Dear colleague,

Amorphous silicon on your nitride and crystalline silicon in the openings meet the same gas, yet a range of HCl pressures exists in which the gas removes the first and adds to the second. Here is the question I want to settle for you. You run at 700 $^\circ$C with hydrogen at 20 Torr and set the HCl pressure to the centre of that range. Then one condition is changed and the rest is kept. Which way do the two ends of the range move, how far, and does your HCl setting remain between them?

\subsection*{The range}

Silicon leaves and returns by one reaction,
\begin{equation}
\mathrm{Si(s)} + 2\,\mathrm{HCl(g)} \rightleftharpoons \mathrm{SiCl_2(g)} + \mathrm{H_2(g)} .
\label{reaction}
\end{equation}
My premises are these. The gases are ideal, and their partial pressures at the surface are held by the flow: $P$ for HCl, $p_S$ for SiCl$_2$, $p_H$ for H$_2$. The amorphous solid does not crystallise while you etch it. The nitride does not react. The free energies of the solids do not depend on the gas pressure. All energies are counted per silicon atom, and a negative $\Delta G$ drives etching. The argument gives the direction of the net reaction, not its rate.

For a flat crystal surface the reaction free energy is
\begin{equation}
\Delta G_c = h - Ts + kT\ln\frac{p_S\,p_H}{P^2},
\label{gc}
\end{equation}
where $h$ and $s$ are the standard enthalpy and entropy of reaction \eqref{reaction} with the crystal as the solid. Two gas molecules stand on each side, so the standard pressure cancels. Setting $\Delta G_c=0$ gives the HCl pressure in equilibrium with the crystal:
\begin{equation}
P_c=\sqrt{\frac{p_S\,p_H}{K}},\qquad K=e^{-(h-Ts)/kT}.
\label{pc}
\end{equation}

An atom in the amorphous solid starts from a free energy higher by $g>0$. Its removal costs that much less, so $\Delta G_a=\Delta G_c-g$. Written with equilibrium pressures, the two drives are
\begin{equation}
\Delta G_c=2kT\ln\frac{P_c}{P},\qquad
\Delta G_a=2kT\ln\frac{P_a}{P},\qquad
P_a=P_c\,e^{-g/2kT}.
\label{drives}
\end{equation}
The factor 2 in the exponent comes from the two HCl molecules that each silicon atom consumes. The amorphous solid etches for $P>P_a$, and the crystal does not etch for $P<P_c$. Both hold when
\begin{equation}
e^{-g/2kT}<\frac{P}{P_c}<1 .
\label{window}
\end{equation}
Inside this interval $\Delta G_c$ is positive, so the crystal is driven to grow.

\subsection*{Your starting point}

I use a model with round parameters. The SiCl$_2$ pressure is assumed to be 0.001 Torr. For the reaction I assume $h=$ 0.2 eV and $s=$ 0.2 meV/K. For the amorphous solid I write $g=h_x-Ts_x$, with an assumed excess enthalpy $h_x=$ 0.12 eV and an assumed excess entropy $s_x=$ 0.02 meV/K. These four energies and entropies are taken as independent of temperature. The numbers below are therefore the model's.

At 700 $^\circ$C this gives $g=$ 101 meV. The lower end is $P_a=$ 0.0802 Torr, the upper end is $P_c=$ 0.146 Torr, and their ratio is 0.549. By the centre I mean the geometric mean,
\begin{equation}
P_m=\sqrt{P_aP_c},
\label{centre}
\end{equation}
which is 0.108 Torr. Equation \eqref{drives} shows why this is a sensible centre: there $\Delta G_a=-g/2$ and $\Delta G_c=+g/2$, so the two margins are equal, each 50.3 meV.

\subsection*{Change 1: more hydrogen}

Raise the hydrogen pressure from 20 to 80 Torr and keep $T$, $p_S$ and the HCl pressure.

\emph{Reasoning.} Hydrogen is a product. More of it pushes reaction \eqref{reaction} back towards the solid, whichever solid that is. Both ends must rise. The excess $g$ belongs to the solids and does not notice the gas, so the ratio of the ends stays. The danger is that the lower end overtakes your fixed HCl setting.

\emph{Calculation.} Multiply $p_H$ by $f$. Both ends are multiplied by $\sqrt f$, and both reaction free energies rise by $kT\ln f$. Here $f=4$, so the ends double, to 0.160 and 0.292 Torr. The reaction free energies rise by 116 meV, more than the margin $g/2$. Your setting now lies below the lower end: the amorphous silicon grows together with the crystal, and selectivity by this reaction is lost.

The tolerable change follows from $\sqrt f\,P_a<P_m<\sqrt f\,P_c$:
\begin{equation}
e^{-g/2kT}<f<e^{g/2kT}.
\label{tolerance}
\end{equation}
With the HCl pressure fixed at $P_m$, hydrogen may lie between 11.0 and 36.4 Torr. Below the first value the crystal etches too; above the second the amorphous solid stops etching. If you want 80 Torr of hydrogen, double the HCl pressure and you are back at the centre. The same factors apply if $p_S$ is changed in place of $p_H$, because equation \eqref{pc} contains their product.

The two ends of the range rise as parallel lines when the hydrogen pressure is varied on logarithmic axes, here at 700 $^\circ$C with $p_S$ held at 0.001 Torr. The horizontal line is your HCl setting of 0.108 Torr. It crosses $P_c$ at 11.0 Torr of hydrogen and $P_a$ at 36.4 Torr, and at 80 Torr it lies below both ends.

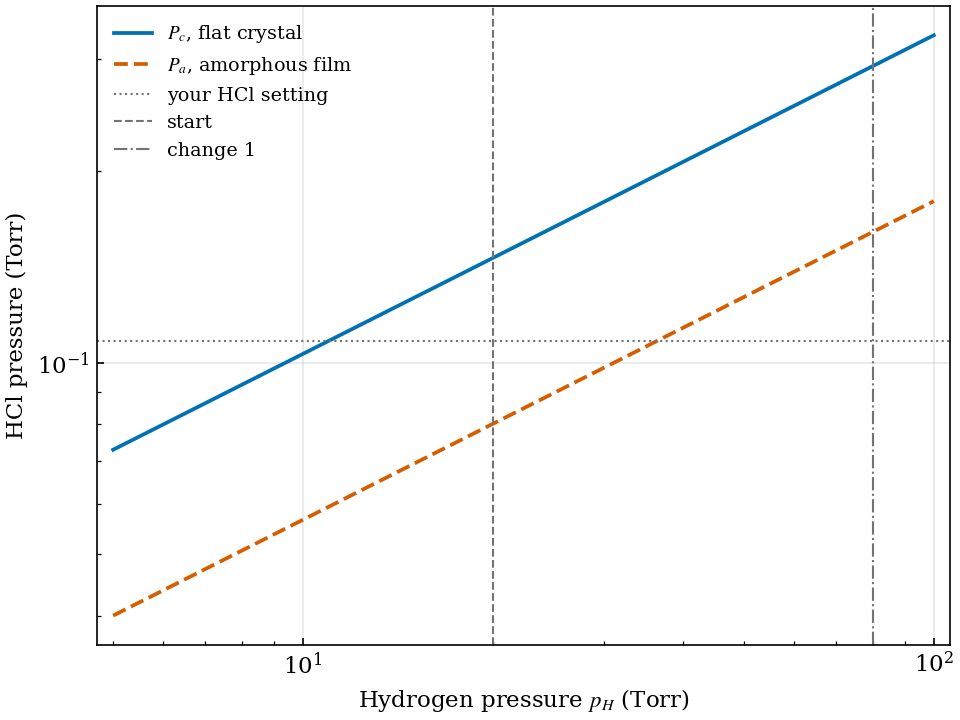

\subsection*{Change 2: more total pressure}

Now raise the total pressure fourfold at fixed gas composition. Hydrogen again reaches 80 Torr, but SiCl$_2$ and HCl rise by the same factor.

\emph{Reasoning.} Compression favours the side with fewer gas molecules. Reaction \eqref{reaction} has two on each side, so compression favours neither. The range should move with your HCl pressure.

\emph{Calculation.} If every partial pressure is multiplied by $f$,
\begin{equation}
P_c\to\sqrt{\frac{(fp_S)(fp_H)}{K}}=fP_c,\qquad P_a\to fP_a,\qquad P_m\to fP_m .
\label{total}
\end{equation}
The ends become 0.321 and 0.584 Torr, the HCl pressure becomes 0.433 Torr, and both reaction free energies keep their values. So a pressure reading of the chamber does not by itself tell you whether selectivity has moved; you must know which partial pressures made the change.

\subsection*{Change 3: a hotter wafer}

Go from 700 to 750 $^\circ$C with all partial pressures fixed.

\emph{Reasoning.} With $h>0$, etching the crystal absorbs heat, so heating favours it and less HCl suffices: $P_c$ falls. Etching the amorphous solid absorbs $h-h_x$, which is smaller but still positive in this model, so $P_a$ falls more gently. The upper end comes down towards the lower end, and the range narrows.

\emph{Calculation.} Differentiating equations \eqref{pc} and \eqref{drives} at fixed $p_S$ and $p_H$ gives
\begin{equation}
\frac{d\ln P_c}{dT}=-\frac{h}{2kT^2},\qquad
\frac{d\ln P_a}{dT}=-\frac{h-h_x}{2kT^2}.
\label{vanthoff}
\end{equation}
The entropies have dropped out of both slopes. Integrating from $T_0$ to $T_1$,
\begin{equation}
\frac{P_c(T_1)}{P_c(T_0)}=\exp\!\left[\frac{h}{2k}\left(\frac1{T_1}-\frac1{T_0}\right)\right],
\label{finite}
\end{equation}
and the same with $h-h_x$ for $P_a$. The upper end falls by 5.66 \% to 0.138 Torr, the lower end by 2.30 \% to 0.0783 Torr. Your setting stays inside, but it is no longer central: the crystal's margin shrinks to 42.6 meV, while the amorphous solid's margin grows to 57.0 meV. Further heating in this model first endangers the crystal.

\subsection*{Change 4: a relaxed amorphous film}

Return to 700 $^\circ$C. Suppose that the amorphous film has relaxed and its excess enthalpy is lower by an assumed $\delta=$ 0.03 eV, with $s_x$ unchanged.

\emph{Reasoning.} The crystal and the gas are as before, so the upper end cannot move. The amorphous atoms are now better bound and need more HCl. The lower end rises, and the range narrows from below.

\emph{Calculation.} Replacing $g$ by $g-\delta$ in equation \eqref{drives} multiplies $P_a$ by $e^{\delta/2kT}$. This is a rise of 19.6 \%, to 0.0959 Torr. The amorphous margin at your setting falls by $\delta$ itself, to 20.3 meV, and the film still etches.

\subsection*{Change 5: small nuclei in place of a film}

Let the amorphous silicon be a spherical cap on the nitride, with radius of curvature $\rho=$ 5 nm. I assume an isotropic surface energy $\gamma=$ 1 J/m$^2$ and a volume per atom $\Omega=$ 0.02 nm$^3$, the same for both forms of silicon.

\emph{Reasoning.} Removing atoms from a small cap also removes surface. That repays energy, so the cap etches more readily than the film, and the lower end falls.

\emph{Calculation.} Let $c=\cos\theta$ for the contact angle $\theta$ on the nitride. Young's law replaces the difference between the energies of bare and covered nitride by $\gamma c$. The surface part of the free energy and the volume are
\begin{equation}
F=\pi\rho^2\gamma\left[2(1-c)-c(1-c^2)\right],\qquad
V=\frac{\pi\rho^3}{3}(1-c)^2(2+c).
\label{cap}
\end{equation}
At fixed $\theta$ their derivatives with respect to $\rho$ give $dF/dV=2\gamma/\rho$. The contact angle has cancelled. Each atom therefore carries an additional free energy $2\gamma\Omega/\rho$, and
\begin{equation}
P_a(\rho)=P_a\exp\!\left(-\frac{\gamma\Omega}{\rho kT}\right).
\label{small}
\end{equation}
The additional energy is 49.9 meV, and the lower end drops by 25.7 \% to 0.0595 Torr. As the cap shrinks at fixed $\theta$, $\rho$ falls and the drive to etch it grows.

The same bonus applies to a crystalline cap, if it has the same isotropic $\gamma$. At your setting a flat crystal is protected by $g/2$. A crystalline cap loses that protection when $2\gamma\Omega/\rho>g/2$, that is, for
\begin{equation}
\rho<\rho^*=\frac{4\gamma\Omega}{g},
\label{rstar}
\end{equation}
which is 4.97 nm here. The upper end in equation \eqref{window} thus protects flat crystal, while crystalline nuclei on the nitride with $\rho<\rho^*$ are etched.

\subsection*{Change 6: a strained crystal}

Finally, let the crystal in the openings be a flat (001) silicon layer held by its substrate at an in-plane biaxial strain $\epsilon$ of 1 \%. The amorphous silicon is again a thick, unstrained film.

\emph{Reasoning.} The strained crystal stores elastic energy, which etching releases. The crystal becomes easier to etch, so the upper end falls and the lower end stays. Stretching and compression store the same energy in linear elasticity, so the sign of the strain does not matter.

\emph{Calculation.} With strain $\epsilon_z$ along the free normal, the energy density is
\begin{equation}
u=(C_{11}+C_{12})\epsilon^2+2C_{12}\epsilon\epsilon_z+\tfrac12C_{11}\epsilon_z^2 .
\label{elastic}
\end{equation}
The free surface makes $u$ a minimum in $\epsilon_z$, hence $\epsilon_z=-2C_{12}\epsilon/C_{11}$ and
\begin{equation}
u=M\epsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{modulus}
\end{equation}
Uniform thinning releases $w=\Omega M\epsilon^2$ per atom, with $\Omega$ taken in the unstrained state. The upper end becomes $P_ce^{-w/2kT}$.

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated), which I apply unchanged at 700 $^\circ$C, give $M=$ 180 GPa. With the assumed $\Omega$, $w=$ 2.25 meV, and the upper end falls by 1.33 \% to 0.144 Torr. This is less than the fall caused by the hotter wafer. Doubling the strain makes $w$ four times as large.

\subsection*{The answers side by side}

Pressures are in Torr and free energies in meV. The column $P$ is your HCl pressure. A selective etch needs $\Delta G_a<0<\Delta G_c$, with $\Delta G_c$ for flat crystal.

\begin{center}
\begin{tabular}{lccccc}
Condition & $P_a$ & $P_c$ & $P$ & $\Delta G_a$ & $\Delta G_c$ \\
\hline
Starting point & 0.0802 & 0.146 & 0.108 & −50.3 & 50.3 \\
1. Hydrogen $\times 4$ & 0.160 & 0.292 & 0.108 & 66.0 & 167 \\
2. All pressures $\times 4$ & 0.321 & 0.584 & 0.433 & −50.3 & 50.3 \\
3. Hotter wafer & 0.0783 & 0.138 & 0.108 & −57.0 & 42.6 \\
4. Relaxed film & 0.0959 & 0.146 & 0.108 & −20.3 & 50.3 \\
5. Small amorphous cap & 0.0595 & 0.146 & 0.108 & −100 & 50.3 \\
6. Strained crystal & 0.0802 & 0.144 & 0.108 & −50.3 & 48.0
\end{tabular}
\end{center}

Of these six changes, the first takes your setting out of the range. To judge another change, ask what it touches. A change in a product pressure moves both ends by one factor. A change in the amorphous solid moves the lower end, and a change in the crystal moves the upper end. Temperature moves both by different factors, set by the two reaction enthalpies. In each case the setting remains selective as long as neither margin, 50.3 meV at the start, has been used up.